# Virtual-interface equation for film growth: limits, scales and crossovers

For light at normal incidence from vacuum, the complex reflectance $r$ of a growing film obeys

$$\frac{dr}{dd}=\frac{4\pi iN}{L}\,\frac{(r-r_b)(1-r_b r)}{1-r_b^2},\qquad r_b=\frac{1-N}{1+N}.$$

Here $d$ is the grown thickness, $L$ the vacuum wavelength and $N=n+ik$ the film index, with $n>0$ and $k\ge 0$. The time factor is $e^{-i\omega t}$. The reflectance $r$ is the ratio of reflected to incident electric field, with its phase taken at the moving film surface. All layers are linear, isotropic, nonmagnetic and laterally uniform, and the buried layers do not change during growth.

The buried stack enters through the current value of $r$. Its layer indices and thicknesses are not needed, but the phase of $r$ is.

## 1. Derivation

Just below the surface, let $u$ be the ratio of the upward to the downward electric field. Continuity of the tangential electric and magnetic fields gives, with $a$ the downward amplitude in the film relative to the incident one,

$$1+r=a(1+u),\qquad 1-r=Na(1-u).$$

Dividing the two defines the surface admittance $y$ in units of the vacuum admittance:

$$y=\frac{1-r}{1+r}=N\,\frac{1-u}{1+u}.$$

Solving for $r$ and for $u$,

$$r=\frac{r_b+u}{1+r_bu},\qquad u=\frac{r-r_b}{1-r_br}=\frac{N-y}{N+y}.$$

A thickness $d$ of new film adds a round trip $2d$, so $u=u_0e^{4\pi iNd/L}$ and $du/dd=(4\pi iN/L)u$. The chain rule needs

$$\frac{dr}{du}=\frac{1-r_b^2}{(1+r_bu)^2}=\frac{(1-r_br)^2}{1-r_b^2},$$

where $1+r_bu=(1-r_b^2)/(1-r_br)$ was used. Multiplying $dr/du$ by $du/dd$ gives the growth equation.

The starting plane of this argument can be placed at any moment of growth. Everything below it then acts as one virtual interface with reflectance $r$.

## 2. Dimensional analysis

The problem contains two lengths, $d$ and $L$, and the dimensionless quantities $N$ and $r_0=r(0)$. Hence $r$ depends on $d$ through one ratio, chosen as

$$\tau=\frac{4\pi d}{L}.$$

If $d$ and $L$ are scaled by the same factor at fixed $N$ and $r_0$, then $r$ is unchanged. With $\varepsilon=N^2$, expanding the product in the growth equation gives

$$\frac{dr}{d\tau}=g(r)=\frac{i}{4}\left[4r+(\varepsilon-1)(1+r)^2\right].$$

The first term is the phase change caused by moving the reference plane. The second is the optical effect of replacing vacuum by film. It scales with $(1+r)^2$, the square of the surface field relative to the incident field.

A further reduction follows from $Y=y/N$ and $\theta=N\tau$:

$$\frac{dY}{d\theta}=-\frac{i}{2}(1-Y^2),\qquad Y=\frac{Y_0-i\tan(\theta/2)}{1-iY_0\tan(\theta/2)}.$$

Index and thickness now enter through $\theta$ and the scaled start value $Y_0=y_0/N$. In the variable $u$ the collapse is complete: $u/u_0=e^{i\theta}$ for every starting stack with $u_0\neq0$.

## 3. The model at the working wavelength

The setting is AlGaAs growth on a GaAs-based mirror, monitored at 633 nm. The numbers below belong to a model of this kind and are not material values for AlGaAs. The film has an assumed index $n=$ 3.6 and an assumed extinction coefficient $k=$ 0.1. The mirror has an assumed starting reflectance with real part −0.7 and imaginary part 0.4.

These inputs give a starting intensity reflectance $R_0=|r_0|^2=$ 0.650, together with $|r_b|=$ 0.566 and $|u_0|=$ 0.674.

## 4. Thickness

### Thin film

Taylor expansion of the growth equation gives

$$r=r_0+g(r_0)\tau+\tfrac12 g(r_0)g'(r_0)\tau^2+O(\tau^3),\qquad g'(r_0)=i\,\frac{\varepsilon+y_0}{1+y_0}.$$

The second-order term equals the first in magnitude at $\tau=2/|g'(r_0)|$, which defines the thin-film crossover

$$d_1=\frac{L}{2\pi}\left|\frac{1+y_0}{\varepsilon+y_0}\right|.$$

For the model, $d_1=$ 27.7 nm.

The intensity $R=|r|^2$ follows from $dR/d\tau=2\,\mathrm{Re}(r^*g)$. Writing $\varepsilon=\varepsilon'+i\varepsilon''$,

$$\frac{dR}{d\tau}=\frac12\left\{(\varepsilon'-1)(1-R)\,\mathrm{Im}\,r-\varepsilon''\left[(1+R)\,\mathrm{Re}\,r+2R\right]\right\}.$$

This slope contains $\mathrm{Re}\,r$ and $\mathrm{Im}\,r$ separately, so one value of $R$ does not determine the next. For the first 1 nm of growth in the model, the linear law gives a change in $R$ of 0.0156, and the full solution gives 0.0149.

### A node at the surface

When $r_0=-1$, the surface field vanishes. Then $g=-i$, $g'=i$ and $g''=i(\varepsilon-1)/2$. Since the third derivative of $r$ is $g''g^2+g(g')^2$,

$$r=-1-i\tau+\frac{\tau^2}{2}+\left[\frac{i}{6}-\frac{i(\varepsilon-1)}{12}\right]\tau^3+O(\tau^4).$$

The first two corrections come from the moving reference plane alone. The film index first appears at order $\tau^3$, so the response to $\varepsilon$ scales as $(d/L)^3$ instead of $d/L$.

### Thick absorbing film

For $k>0$, $|u|=|u_0|e^{-k\tau}$ tends to zero. Expanding $r(u)$ gives

$$r=r_b+(1-r_b^2)u-r_b(1-r_b^2)u^2+O(u^3).$$

The limit $r_b$ is the reflectance of an opaque film. The leading correction is a spiral whose radius decays over the memory length

$$\Lambda=\frac{L}{4\pi k}.$$

The ratio of the second correction to the first is $|r_bu|$. If $|r_bu_0|>p$, this ratio falls to a chosen tolerance $p$ at

$$d_p=\Lambda\ln\frac{|r_bu_0|}{p}.$$

The model has $\Lambda=$ 504 nm. For $p=$ 0.05, the linear spiral is reached at $d_p=$ 1020 nm.

## 5. Absorption

### Small $k$ at fixed thickness

Keep $r_0$, and therefore $y_0$, fixed. Let $u_n$ be the value of $u$ for $k=0$. Both the propagation factor and $u_0=(N-y_0)/(N+y_0)$ depend on $N$. To first order in $k$, for $y_0\neq\pm n$,

$$u=u_n\left[1-k\tau+\frac{2iky_0}{n^2-y_0^2}\right],\qquad r_b=\frac{1-n}{1+n}-\frac{2ik}{(1+n)^2}.$$

The term $-k\tau$ grows with thickness, while the other corrections do not. Small $k$ therefore does not suffice for a thick film: $k\tau\ll1$, or $d\ll\Lambda$, is needed as well.

### Fringes against decay

The phase of $u$ advances by $2\pi$ over the fringe period

$$P=\frac{L}{2n}.$$

During this growth $|u|$ is multiplied by $e^{-2\pi k/n}$. For $k\ll n/(2\pi)$ the fractional loss per period is $2\pi k/n$ to leading order. For $k\gg n/(2\pi)$ the buried signal is lost within a small part of one period. The crossover, with a factor $1/e$ per period, is

$$k_c=\frac{n}{2\pi}.$$

The model has $P=$ 87.9 nm, a factor of 0.840 per period and $k_c=$ 0.573. Its assumed $k$ lies below $k_c$, on the fringe side of the crossover.

How does the reflectance signal change as absorption passes through this crossover? The figure shows the full solution for $R$ against grown thickness at $k=$ 0.1, $k\simeq k_c=$ 0.573 and $k=3$, with $L=$ 633 nm, $n=$ 3.6, $\mathrm{Re}\,r_0=$ −0.7 and $\mathrm{Im}\,r_0=$ 0.4 held fixed. Fringes persist at the smallest $k$, fade over a few periods near $k_c$, and give way at the largest $k$ to a nearly constant reflectance within the first period $P$.

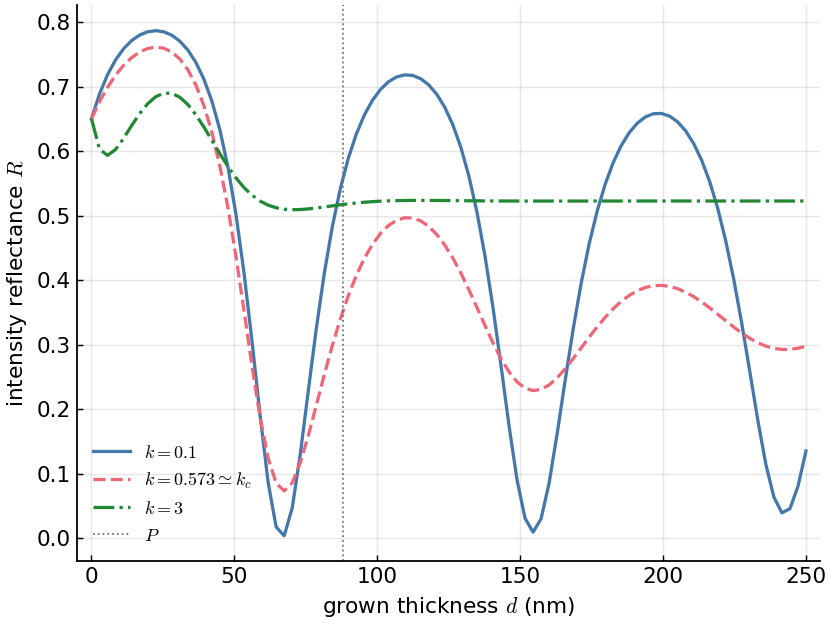

### Opaque limit

The final intensity reflectance has a different crossover in $k$:

$$|r_b|^2=1-\frac{4n}{(n+1)^2+k^2}.$$

Its two limits, with leading corrections, are

$$|r_b|^2=\left(\frac{n-1}{n+1}\right)^2+\frac{4nk^2}{(n+1)^4}+O(k^4),\qquad |r_b|^2=1-\frac{4n}{k^2}+O(k^{-4}).$$

The terms in the denominator balance at $k=n+1$, which is 4.60 for the model's $n$. Absorption thus changes the decay of fringes at first order and the opaque intensity at second order.

## 6. Film index

### Weak contrast with vacuum

Let $\eta=\varepsilon-1$ be small. At zeroth order $r=r_0e^{i\tau}$. Inserting this into the second term of $g$ and integrating gives

$$r=e^{i\tau}\left\{r_0+\frac{\eta}{4}\left[1-e^{-i\tau}+2ir_0\tau+r_0^2(e^{i\tau}-1)\right]\right\}+O(\eta^2).$$

Two parts of the bracket stay bounded in $\tau$. The term $2ir_0\tau$ grows and represents the phase from $N\simeq1+\eta/2$. For $r_0\neq0$ its contribution reaches the magnitude of $r_0$ at

$$d_\eta=\frac{L}{2\pi|\eta|}.$$

For $|\eta|\ll1$ and $r_0\neq0$, the first-order expression therefore requires $d\ll d_\eta$. The model has $|\eta|=$ 12.0, outside the weak-contrast regime $|\eta|\ll1$.

### Large index

Hold $y_0$ and $t=\tan(\theta/2)$ fixed, with $t\neq0$, and let $|N|$ grow. The collapsed solution gives $y=-iNt+O(1)$, and hence

$$r=-1+\frac{2i}{Nt}+O(N^{-2}).$$

The start of growth is separate, because $t$ tends to zero there. For small $\theta$ and $|y_0|\ll|N|$, $y\simeq y_0-iN^2\tau/2$. The change in $y$ reaches $|1+y_0|$ at

$$d_N=\frac{|1+y_0|\,L}{2\pi|N|^2}.$$

This is the large-index limit of $d_1$. For real $N$ its ratio to the fringe period is $d_N/P=|1+y_0|/(\pi N)$. A high-index film therefore has two thickness scales: the initial change scales as $L/N^2$, and the fringe period as $L/N$.

The large-index limit requires $|y_0|\ll|N|$. For the model $|y_0|/|N|=$ 0.970, so the full formula for $d_1$ is used instead of $d_N$.

## 7. Strength of the buried reflection

The quantity $|u|$ measures how strongly the buried stack reflects as seen from inside the film. Take first a lossless film with $n>1$ and a passive stack, for which $|u|\le1$ stays constant during growth. Let $b=|r_b|=(n-1)/(n+1)$.

### Weak buried reflection

The extreme reflectances over one fringe are

$$R_\pm=\left(\frac{b\pm|u|}{1\pm b|u|}\right)^2\qquad(|u|\le b).$$

Expansion of their difference gives the fringe swing

$$R_+-R_-=4b(1-b^2)|u|\left[1+(2b^2-1)|u|^2+O(|u|^4)\right].$$

The swing is proportional to $|u|$ at leading order. Its correction changes sign at $b^2=1/2$.

### Strong buried mirror

Let $|u|^2=1-\delta$ with small $\delta$. The identity

$$1-R=\frac{(1-r_b^2)(1-|u|^2)}{|1+r_bu|^2}$$

shows how the film changes the reflectance deficit. The denominator is smallest for positive real $u$ and largest for negative real $u$. To first order in $\delta$ the deficit therefore swings between

$$(1-R)_{\max}=n\delta,\qquad (1-R)_{\min}=\frac{\delta}{n}.$$

The ratio of the two is $n^2$, which is 13.0 for the assumed $n$ with $k$ set to zero.

### Where the phase stops winding

The point $r=0$ corresponds to $u=-r_b$. The crossover between strong and weak buried reflection is thus $|u|=|r_b|$, also for complex $r_b$. When $|u|<|r_b|$, $r$ lies inside a disc that has the origin on its edge. The phase of $r$ then stays within an interval of width $\pi$ and can no longer wind through full turns.

In an absorbing film with $|u_0|>|r_b|$, this happens beyond

$$d_w=\Lambda\ln\frac{|u_0|}{|r_b|}.$$

For the model, $d_w=$ 88.5 nm. Counting full turns of the phase of $r$ fails beyond this thickness, while the phase of $u$ continues to advance by $2\pi$ per period.

## 8. Reading the index from growth data

Solving the growth equation for $\varepsilon$ gives a local estimate:

$$\varepsilon=1-\frac{4}{(1+r)^2}\left(r+i\frac{dr}{d\tau}\right),\qquad r\neq-1.$$

Suppose the slope is formed from two readings separated by a known thickness $h$, with $\tau_h=4\pi h/L$, and $r$ is taken from the first reading. The Taylor expansion in Section 4 gives the leading bias

$$\Delta\varepsilon_{\rm bias}=-\frac{2i\tau_h\,g(r)g'(r)}{(1+r)^2}.$$

Let each complex reading have an independent error of zero mean and root-mean-square magnitude $\sigma$. The difference of two readings has error $\sqrt2\,\sigma$. The leading noise in $\varepsilon$ for small $\tau_h$ is then

$$\Delta\varepsilon_{\rm noise}=\frac{4\sqrt2\,\sigma}{\tau_h|1+r|^2}.$$

The bias magnitude grows as $h$ and the noise falls as $1/h$. The sum of their squares is smallest where they are equal:

$$h_*=\frac{L}{4\pi}\sqrt{\frac{2\sqrt2\,\sigma}{|gg'|}},\qquad |\Delta\varepsilon|_*=\frac{\sqrt{8\sqrt2\,\sigma|gg'|}}{|1+r|^2}.$$

Here $|\Delta\varepsilon|_*$ is the size of each contribution. A reduction of $\sigma$ by a factor of four halves both $h_*$ and $|\Delta\varepsilon|_*$. Near a node, $|gg'|$ tends to one and the error grows as $|1+r|^{-2}$.

With an assumed $\sigma=$ 0.0001, the model at the start of growth has $h_*=$ 0.368 nm and $|\Delta\varepsilon|_*=$ 0.310. The starting surface has $|1+r_0|^2=$ 0.250; a surface with a larger value at the same $|gg'|$ and $\sigma$ gives a proportionally smaller error.

## 9. Crossover map

| Quantity | Definition | Model value |
|---|---|---|
| Thin-film expansion | $d_1=(L/2\pi)\lvert(1+y_0)/(\varepsilon+y_0)\rvert$ | 27.7 nm |
| Fringe period | $P=L/(2n)$ | 87.9 nm |
| End of phase winding | $d_w=\Lambda\ln(\lvert u_0\rvert/\lvert r_b\rvert)$ | 88.5 nm |
| Memory length | $\Lambda=L/(4\pi k)$ | 504 nm |
| Linear spiral at tolerance $p$ | $d_p=\Lambda\ln(\lvert r_bu_0\rvert/p)$ | 1020 nm |
| Fringe-damping crossover | $k_c=n/(2\pi)$ | 0.573 |
| Best step for the slope | $h_*$ at equal bias and noise | 0.368 nm |

At fixed $N$, $r_0$, $p$ and $\sigma$, every length in the table is proportional to $L$. Changing $k$ alone moves $\Lambda$ as $1/k$ and leaves $P$ unchanged. The best step lies below $d_1$ in the model, within the thickness range where the first-order term exceeds the second.